# Digital predistortion with an imperfect feedback receiver: response of the residual distortion

## Question

A model GaN power amplifier is driven by two equal tones spaced by $\Delta$ = 20 MHz. With the predistorter off, its upper third-order product at the output has the complex amplitude $D$. A feedback receiver measures this product once, and the predistorter then injects the negative of the reading.

The receiver has two assumed errors at the frequency of the product: a gain error $g$ = +0.2 dB and an uncorrected delay $\tau$ = 0.2 ns. Its phase is correct at the midpoint of the two tones.

Find the residual distortion power relative to $|D|^2$. Then predict, first by reasoning and then by calculation, how it responds to each of these changes, made one at a time from the starting state:

- **A.** The tone spacing is raised to 40 MHz and the measurement is repeated.
- **B.** The gain error is removed.
- **C.** The delay error is removed.
- **D.** The gain error changes sign, from $+g$ to $-g$ in decibels.
- **E.** After the injection has been fixed, the amplifier's distortion amplitude grows by 0.2 dB at constant phase.
- **F.** The same receiver measures the residual, and a second correction is added.

## Premises and conventions

Phasors follow $e^{+j\omega t}$. The injected product adds linearly to the distortion at the amplifier output, and the path from the digital input to that output is taken as known. The receiver is linear and free of noise. Its gain error is the same at both tone spacings.

The amplitude ratio belonging to $g$ is $a = 10^{g/20} = 1 + d$. Power ratios $r$ are stated as levels $10\log_{10} r$ in decibels, so a negative change means less distortion.

## Starting state

**Phase error.** Relative to their midpoint, the tones lie at $\pm\Delta/2$. The upper third-order product lies at $2(\Delta/2) - (-\Delta/2) = 3\Delta/2$. A delay $\tau$ turns a phasor at offset $f$ by $-2\pi f\tau$, hence

$$p = -3\pi\,\Delta\,\tau .$$

Its magnitude is 0.0377 rad, or 2.16 degrees.

**Residual.** The receiver reports $a e^{jp} D$, and the predistorter injects $-a e^{jp} D$. What remains is $(1 - a e^{jp})D$, with relative power

$$r = |1 - a e^{jp}|^2 = 1 + (1+d)^2 - 2(1+d)\cos p .$$

Inserting $\cos p = 1 - 2\sin^2(p/2)$ separates the two errors:

$$r = d^2 + 4(1+d)\sin^2\frac{p}{2} .$$

To second order in $d$ and $p$ this is $r \approx d^2 + p^2$. The residual is even in $p$, so the sign of the delay does not affect it.

**Numbers.** The gain error gives $d$ = 0.0233. The full expression gives $r$ = 0.00200, a level of -27.00 dB.

For the estimates below, the phase share of the residual is defined from the second-order form:

$$w = \frac{p^2}{d^2+p^2} .$$

Here $w$ = 0.724. The phase error therefore contributes more than the gain error.

## A. Wider tone spacing

**Reasoning.** The delay is unchanged, but the product moves twice as far from the midpoint, so $p$ doubles. The residual rises. Its phase part grows about fourfold while its gain part stays fixed, so the estimated factor is $1 + 3w$, a change of +5.01 dB.

An upper bound follows from $\sin^2 p = 4\sin^2(p/2)\cos^2(p/2) \le 4\sin^2(p/2)$. The total cannot grow by more than a factor of 4, or 6.02 dB. A new value of $D$ at the wider spacing does not matter, because the repeated measurement scales with it and $D$ cancels from $r$.

**Calculation.** The phase error becomes 4.32 degrees in magnitude, and

$$r_A = d^2 + 4(1+d)\sin^2 p ,$$

where $p$ is still the starting phase error. This gives $r_A$ = 0.00636, a level of -21.97 dB. The change is +5.03 dB.

## B. Gain error removed

**Reasoning.** At fixed phase, $\partial r/\partial a = 2(a - \cos p)$. This is positive for every $a$ between 1 and the starting value, so lowering the gain to $a = 1$ lowers the residual. The phase part remains, and the estimated factor is $w$, a change of -1.40 dB.

**Calculation.** With $d = 0$,

$$r_B = 4\sin^2\frac{p}{2} .$$

The result is 0.00142, a level of -28.47 dB. The change is -1.48 dB.

The derivative also gives the limit of any gain adjustment. The minimum lies at $a = \cos p$ and equals $\sin^2 p$, a level of -28.48 dB. No choice of gain alone brings the residual below this level.

## C. Delay error removed

**Reasoning.** The phase part vanishes and the gain part remains. The residual falls by the estimated factor $1 - w$, a change of -5.59 dB. Since $w$ exceeds one half, this correction helps more than the one in B.

**Calculation.** With $p = 0$,

$$r_C = d^2 .$$

The result is 5.43 × 10⁻⁴, a level of -32.66 dB. The change is -5.66 dB.

## D. Gain error of opposite sign

**Reasoning.** A reversal in decibels replaces $a$ by $1/a$. It does not replace $d$ by $-d$: the new error is $1/a - 1 = -d/a$, which is smaller in magnitude because $a > 1$. The injected phasor is also shorter, so the same angular error leaves a shorter transverse remainder. Both effects lower the residual.

The size follows from factoring out $1/a$:

$$\left|1 - \frac{e^{jp}}{a}\right|^2 = \frac{|a - e^{jp}|^2}{a^2} = \frac{|1 - a e^{jp}|^2}{a^2} .$$

The last step holds because $|a - e^{jp}| = |a e^{-jp} - 1|$, and complex conjugation leaves a modulus unchanged. Thus $r_D = r/a^2$. Since $10\log_{10}a^2 = 20\log_{10}a = g$, the level changes by $-g$, whatever the phase error.

**Calculation.** Direct insertion of $1/a$ into the full expression gives $r_D$ = 0.00191, a level of -27.20 dB. The change is -0.20 dB.

The form $d^2 + p^2$ gives a change of -0.054 dB. It has the correct sign but too small a size, because it omits the factor $1+d$ in the phase part. 

## E. Distortion grows after the injection is fixed

**Reasoning.** The injected product was too large by the factor $a$. Growth of the distortion first uses up this excess, so the residual falls although the amplifier itself has become less linear.

Let the distortion become $hD$, with $h > 1$. The residual power relative to the original $|D|^2$ is

$$r_E = |h - a e^{jp}|^2 = h^2 + a^2 - 2ha\cos p .$$

Subtracting the starting value gives

$$r_E - r = (h-1)(h + 1 - 2a\cos p) .$$

The difference is negative for $1 < h < 2a\cos p - 1$ and positive for larger $h$. The growth specified here gives $h = a$ and lies inside the favourable interval. The amplitudes then match, and the phase part remains, scaled by $a^2$. The estimated factor is $a^2 w$, a change of -1.20 dB.

**Calculation.** With $h = a$,

$$r_E = 4a^2\sin^2\frac{p}{2} .$$

The result is 0.00149, a level of -28.27 dB. The change is -1.28 dB.

The benefit ends at $h = 2a\cos p - 1$, which corresponds to a growth of 0.383 dB. Beyond that point the residual exceeds its starting value.

How much can the distortion grow before the fixed injection leaves more residual than at the start? The plot shows the residual level against this growth, for a tone spacing of 20 MHz, a gain error of +0.2 dB and a delay of 0.2 ns. The level first falls, passes through a minimum and climbs back to its starting value at a growth of 0.383 dB.

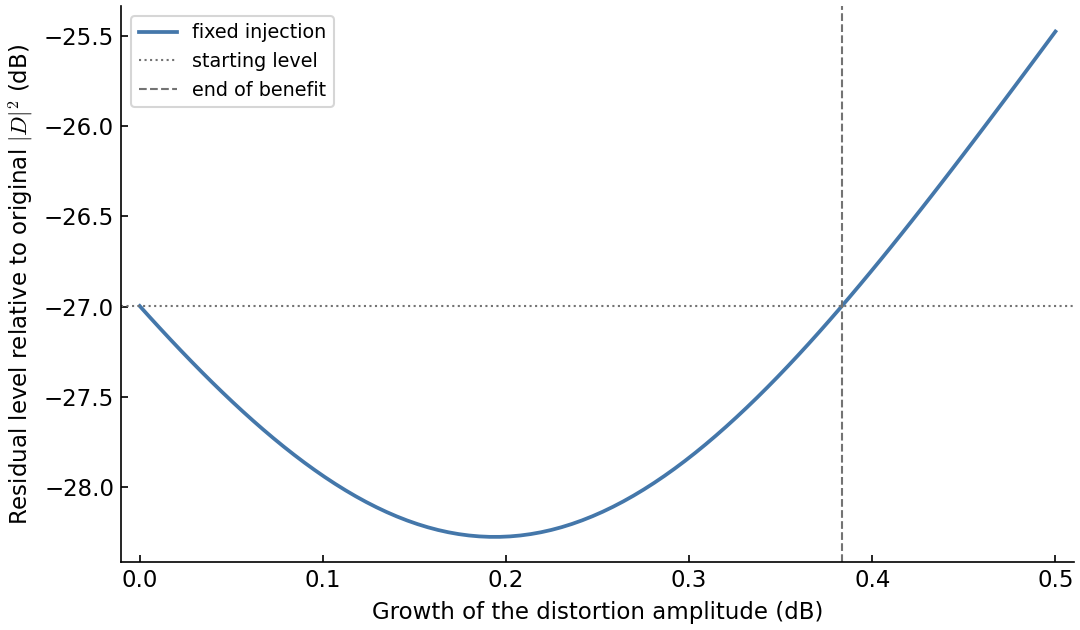

## F. Second correction with the same receiver

**Reasoning.** Write $G = a e^{jp}$. After the first correction the remainder is $(1-G)D$. The receiver reports $G(1-G)D$, and subtracting this reading leaves

$$(1-G)D - G(1-G)D = (1-G)^2 D .$$

The receiver's relative error now acts on a smaller quantity. The residual power becomes $r^2$, which is below $r$ because $r < 1$. In decibels the suppression doubles, so the change equals the starting level. The second-order form estimates it as -27.07 dB.

**Calculation.** The result is $r_F = r^2$ = 3.99 × 10⁻⁶, a level of -53.99 dB. The change is -27.00 dB.

Within these premises, the starting level is the limit of a single correction. After $n$ corrections with the same $G$, the residual power is $r^n$.

## Summary of responses

Levels refer to the uncorrected distortion power $\lvert D\rvert^2$ at the tone spacing of the row; in E, to its value before the growth.

| Change | Estimated change (dB) | Calculated change (dB) | New level (dB) |
|---|---:|---:|---:|
| A. Wider tone spacing | 5.01 | 5.03 | -21.97 |
| B. Gain error removed | -1.40 | -1.48 | -28.47 |
| C. Delay error removed | -5.59 | -5.66 | -32.66 |
| D. Gain error reversed | -0.20 | -0.20 | -27.20 |
| E. Distortion grows | -1.20 | -1.28 | -28.27 |
| F. Second correction | -27.07 | -27.00 | -53.99 |